# Island-density scaling with surfactant-blocked edges

**Problem.** Atoms are deposited on a surfactant-covered terrace, where an extra barrier hinders attachment to island edges. Derive the flux dependence of the island density at fixed coverage for a critical size $i\ge 2$, and compare it with that for diffusion-limited capture. Evaluate the result for a model of Si on As-terminated Si(111) with $i=3$.

## 1. Premises and conventions

Let $\Omega$ be the area per atom in an island. Lengths are measured in units of $\sqrt\Omega$, and densities are counted per area $\Omega$. The flux $F$, the diffusion coefficient $D$ and the attachment coefficient $\kappa$ then all have the dimension of a rate. The adatom density is $n$, the density of stable islands is $N$, and the coverage is $\theta=Ft$.

1. Deposition starts at $t=0$ on an empty, step-free terrace. Nothing desorbs, and clusters are immobile. Since $\theta\ll1$, landing on islands and coalescence are left out.
2. Clusters of up to $i$ atoms are in equilibrium with the adatoms, and their share of the coverage is left out. By the law of mass action, critical clusters have the density $n_i=cn^i$. Here $c=e^{E_i/k_BT}$, the binding energy is $E_i$, and the statistical weight is set to one. Larger clusters do not decay.
3. Stable islands are compact discs one layer high. Their size at birth is set to zero.
4. The surfactant stays on top and acts through $D=\nu e^{-E_d/k_BT}$ and $\kappa=\nu e^{-(E_d+E_b)/k_BT}$, with attempt frequency $\nu$, diffusion barrier $E_d$ and extra edge barrier $E_b$. Unit length of edge takes up $\kappa n_e$ atoms per unit time, where $n_e$ is the adatom density at the edge. The same holds for a critical cluster, whose capture perimeter is $p$.
5. Islands are treated in mean field. The diffusion field around an island is stationary and source-free, and it reaches the mean density $n$ at the distance $L=(\pi N)^{-1/2}$.

## 2. Capture by one island

The same current $I$ crosses every circle of radius $r$ around an island of radius $R$. The density gradient is therefore $I/(2\pi Dr)$, and integration from $R$ to $L$ gives

$$n-n_e=\frac{I}{2\pi D}\ln\frac LR .$$

At the edge, $I=2\pi R\kappa n_e$. Eliminating $n_e$ yields

$$I=\frac{2\pi R\kappa n}{1+\lambda},\qquad \lambda=\frac{\kappa R}{D}\ln\frac LR. \tag{1}$$

For $\lambda\gg1$ capture is diffusion-limited, with $I=2\pi Dn/\ln(L/R)$. For $\lambda\ll1$ it is attachment-limited, with $I=2\pi R\kappa n$ proportional to the perimeter. The function $R\ln(L/R)$ has the maximum value $L/e$, so $\kappa L/(eD)\ll1$ is sufficient for the second regime.

## 3. Diffusion-limited reference case

For this case we take the logarithm as constant. An island then captures $I=\sigma Dn$, and the nucleation rate is $\sigma_iDc\,n^{i+1}$, with constant capture numbers $\sigma$ and $\sigma_i$.

In the steady stage capture balances deposition, so $n=F/(\sigma DN)$ and

$$\frac{dN}{d\theta}=\frac{\sigma_ic}{(\sigma N)^{i+1}}\left(\frac FD\right)^i .$$

Integration from the start of that stage, $(\theta_0,N_0)$, gives

$$N^{i+2}=N_0^{i+2}+\frac{(i+2)\sigma_ic}{\sigma^{i+1}}\left(\frac FD\right)^i(\theta-\theta_0). \tag{2}$$

Before the steady stage, $n\simeq\theta$ and hence $N\propto(D/F)\theta^{i+2}$. This transient ends when $\sigma DnN$ reaches $F$, which gives $\theta_0\propto(F/D)^{2/(i+3)}$ and $N_0^{i+2}\propto(F/D)^i\theta_0$. Both initial terms in (2) drop out for $\theta\gg\theta_0$, leaving

$$N\propto\theta^{1/(i+2)}\left(\frac FD\right)^{i/(i+2)}. \tag{3}$$

## 4. Rate equations for blocked edges

Now let $\lambda\ll1$. An island contains $\pi R^2$ atoms, so $2\pi R\,dR/dt=2\pi R\kappa n$. Every radius thus grows at the same speed, $dR/dt=\kappa n$.

Let $P$ be the total edge length per unit area. Islands remove adatoms at the rate $\kappa nP$. Each perimeter grows at the rate $2\pi\kappa n$, and new islands form at the rate $p\kappa n\,n_i$. With

$$\varepsilon=\frac F\kappa,\qquad b=pc,$$

and $d\theta=F\,dt$, these three statements become

$$\frac{dn}{d\theta}=1-\frac{nP}{\varepsilon},\qquad \frac{dN}{d\theta}=\frac{b\,n^{i+1}}{\varepsilon},\qquad \frac{dP}{d\theta}=\frac{2\pi nN}{\varepsilon}. \tag{4}$$

All three variables vanish at $\theta=0$.

## 5. The steady stage

When capture balances deposition, $n=\varepsilon/P$, and for $n\ll\theta$ the islands hold the deposit. Differences between radii stay constant while the radii grow, so we treat the radii as equal at this stage; Section 6 confirms the resulting perimeter. Then $\theta=\pi R^2N$ and $P=2\sqrt{\pi\theta N}$, and the second of equations (4) becomes

$$\frac{dN}{d\theta}=\frac{b\,\varepsilon^i}{(4\pi\theta N)^{(i+1)/2}}. \tag{5}$$

Multiplying by $\theta/N$ gives the relative rate of nucleation,

$$g\equiv\frac{d\ln N}{d\ln\theta}=\left(\frac{N_*}{N}\right)^{(i+3)/2},$$

where

$$N_*(\theta)=\left[\frac{b\,\varepsilon^i}{(4\pi)^{(i+1)/2}\,\theta^{(i-1)/2}}\right]^{2/(i+3)}\propto F^{2i/(i+3)}. \tag{6}$$

Thus $N_*$ is the threshold density for continued nucleation at coverage $\theta$: an array with $N\gg N_*$ gains few new islands. The actual density is $N=N_*\,g^{-2/(i+3)}$, so its flux exponent also depends on how $g$ varies with $F$.

Separating variables in (5) and integrating from $(\theta_0,N_0)$ gives

$$N^{(i+3)/2}=N_0^{(i+3)/2}+\frac{i+3}{i-1}\left[N_*(\theta_0)^{(i+3)/2}-N_*(\theta)^{(i+3)/2}\right]. \tag{7}$$

Since $N_*^{(i+3)/2}\propto\theta^{-(i-1)/2}$, the lower limit dominates the bracket for $\theta\gg\theta_0$. In contrast to (2), the initial terms cannot be dropped. The density is set by an early burst of nucleation, which requires the full equations (4).

## 6. The nucleation burst

**Scaling.** Put $\theta=\theta_1\tau$, $n=\theta_1x$, $N=N_1y$ and $P=P_1z$. The coefficients in (4) all become one if

$$\theta_1P_1=\varepsilon,\qquad b\,\theta_1^{i+2}=\varepsilon N_1,\qquad 2\pi\theta_1^2N_1=\varepsilon P_1 .$$

The first and third conditions give $N_1=\varepsilon^2/(2\pi\theta_1^3)$. Inserting this in the second gives

$$\theta_1=\left(\frac{\varepsilon^3}{2\pi b}\right)^{1/(i+5)},\qquad N_1=\left[\frac{b^3\,\varepsilon^{2i+1}}{(2\pi)^{i+2}}\right]^{1/(i+5)}. \tag{8}$$

The corresponding scale of the radii is $R_1=P_1/(2\pi N_1)=\theta_1^2/\varepsilon$. With primes for $d/d\tau$, the equations are

$$x'=1-xz,\qquad y'=x^{i+1},\qquad z'=xy, \tag{9}$$

with $x=y=z=0$ at $\tau=0$. They contain no parameter other than $i$.

**Saturation.** For $\tau>0$ all three variables are positive, and $y$ and $z$ increase. Wherever $x'=0$, we have $x''=-xz'<0$, so $x$ has at most one stationary point, a maximum. This maximum exists: if $x$ kept rising, $z'=xy$ would make $z$ unbounded and $x'$ negative.

Choose any $\tau_a$ beyond the maximum, with values $x_a,y_a,z_a$. For $\tau>\tau_a$, the inequality $x'<0$ means $xz>1$. Therefore $(z^2)'=2yxz>2y_a$, and

$$z^2>z_a^2+2y_a(\tau-\tau_a).$$

The convexity of the power $x^{i+1}$, together with $x-1/z=-x'/z\le-x'/z_a$, gives

$$y'=x^{i+1}\le z^{-(i+1)}-\frac{(i+1)\,x^ix'}{z_a}.$$

Integration to infinite $\tau$ with the bound on $z^2$ yields

$$y_\infty-y_a\le\frac{1}{(i-1)\,y_a\,z_a^{\,i-1}}+\frac{x_a^{i+1}}{z_a}. \tag{10}$$

Hence $y$ tends to a finite number $y_\infty$ that depends on $i$ alone. Moreover, $(z^2)'=2y(1-x')$ with bounded $x$ gives $z^2\simeq2y_\infty\tau$ at large $\tau$. In the original variables this is $P^2=4\pi N\theta$, the perimeter used in Section 5.

## 7. Result

For $\theta\gg\theta_1$ the density has saturated at $N=y_\infty N_1$:

$$\boxed{N=y_\infty\left[\frac{(pc)^3}{(2\pi)^{i+2}}\right]^{1/(i+5)}\left(\frac F\kappa\right)^{(2i+1)/(i+5)}} \tag{11}$$

This holds under premises 1 to 5 with $i\ge2$, $\lambda\ll1$ and $\theta_1\ll\theta\ll1$. Premise 3 requires $R_1$ to be large compared with the radius $\sqrt{(i+1)/\pi}$ of a newborn island.

Inserting (11) into the expression for $g$ gives

$$g=2^{-(i+1)/2}\,y_\infty^{-(i+3)/2}\left(\frac{\theta_1}{\theta}\right)^{(i-1)/2}\propto F^{3(i-1)/[2(i+5)]}.$$

The relation $N=N_*g^{-2/(i+3)}$ therefore connects the threshold exponent with the exponent of the density:

$$\frac{2i}{i+3}-\frac{3(i-1)}{(i+3)(i+5)}=\frac{2i+1}{i+5}.$$

With blocked edges the nucleation threshold scales as $F^{2i/(i+3)}$, and the island density at fixed coverage scales as $F^{(2i+1)/(i+5)}$. Both exponents exceed the diffusion-limited value $i/(i+2)$ for $i\ge2$.

Substituting the Arrhenius forms of $c$ and $\kappa$ in (11) gives $N\propto e^{E_N/k_BT}$ at fixed flux, with

$$E_N=\frac{3E_i+(2i+1)(E_d+E_b)}{i+5}. \tag{12}$$

## 8. Illustration: a model of Si on As-terminated Si(111)

Take $i=3$, a temperature of 800 K, a flux of 0.01 layers per second and a coverage of 0.02. The following parameters are assumed, so the results belong to the model.

| Parameter | Assumed value |
|---|---|
| $\Omega$ | 0.1 nm² |
| $\nu$ | 10¹³ s⁻¹ |
| $E_d$ | 0.5 eV |
| $E_b$ | 0.6 eV |
| $E_3$ | 0.3 eV |
| $p$ | 6 |

**Scales.** These values give $\kappa=$ 1.18 × 10⁶ s⁻¹, $\varepsilon=$ 8.51 × 10⁻⁹ and $b=$ 466. From (8), $\theta_1=$ 3.47 × 10⁻⁴ and $N_1=$ 2.76 × 10⁻⁷.

**The constant.** For $i=3$ the solution of (9) starts as $x\simeq\tau$, $y\simeq\tau^5/5$, $z\simeq\tau^7/35$. Continuing the series by Runge–Kutta integration to $\tau_a=3$, which lies beyond the maximum of $x$, gives $y_a=$ 3.32. By (10) the remaining growth is at most 0.012. We use the midpoint of this interval, $y_\infty\approx$ 3.33.

**Density.** Equation (11) gives $N=$ 9.2 × 10⁻⁷ per site, or 9.2 × 10⁸ cm⁻².

**Conditions.** At this density $\lambda\le\kappa L/(eD)=$ 0.036, so capture is attachment-limited. The ratio $\theta/\theta_1$ is 58, and $R_1$ is 13 times the radius at birth. The threshold (6) is $N_*=$ 4.5 × 10⁻⁸ per site, so $g=$ 1.2 × 10⁻⁴ and the density has saturated.

**Scaling.** The density varies as $F^{7/8}$, with $E_N=$ 1.075 eV. Doubling the flux multiplies the threshold $N_*\propto F$ by 2 and the island density by 1.83. The diffusion-limited law $F^{3/5}$ gives a factor of 1.52.

The flux $F$ is varied in the plot, which shows the island density (11) and the threshold (6) for $i=3$ at 800 K and a coverage of 0.02. The density rises more steeply than the diffusion-limited law, which is matched to it at 0.01 layers per second so that only the slopes are compared. The threshold is steeper still, but it stays far below $N$, so the density has saturated throughout this range.

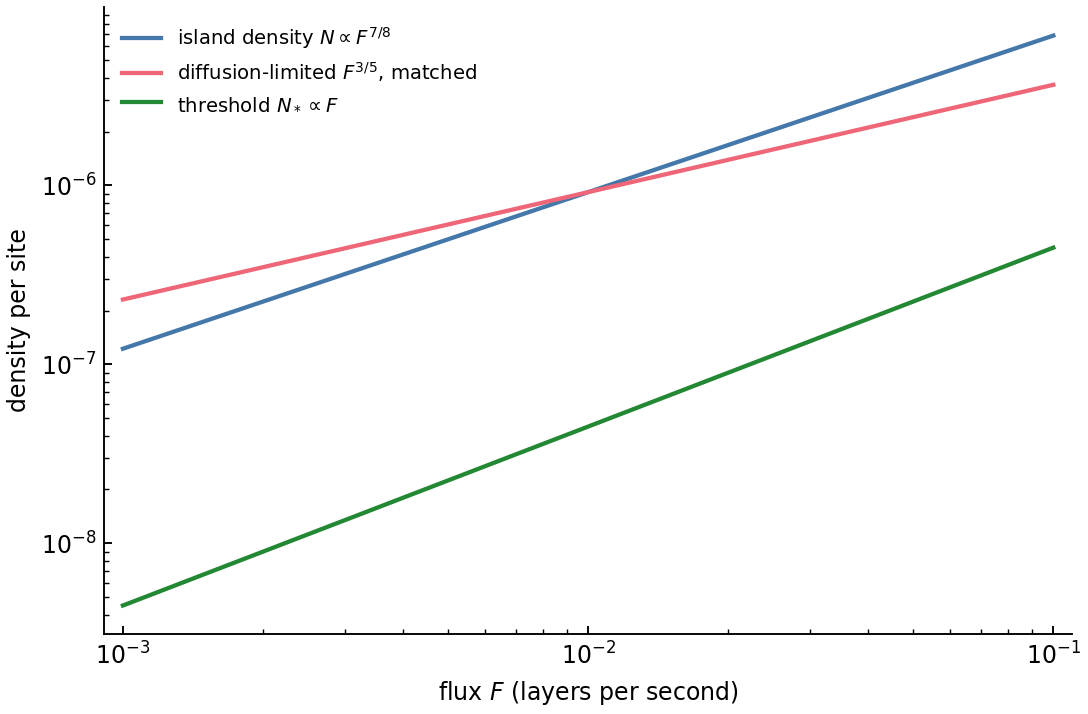

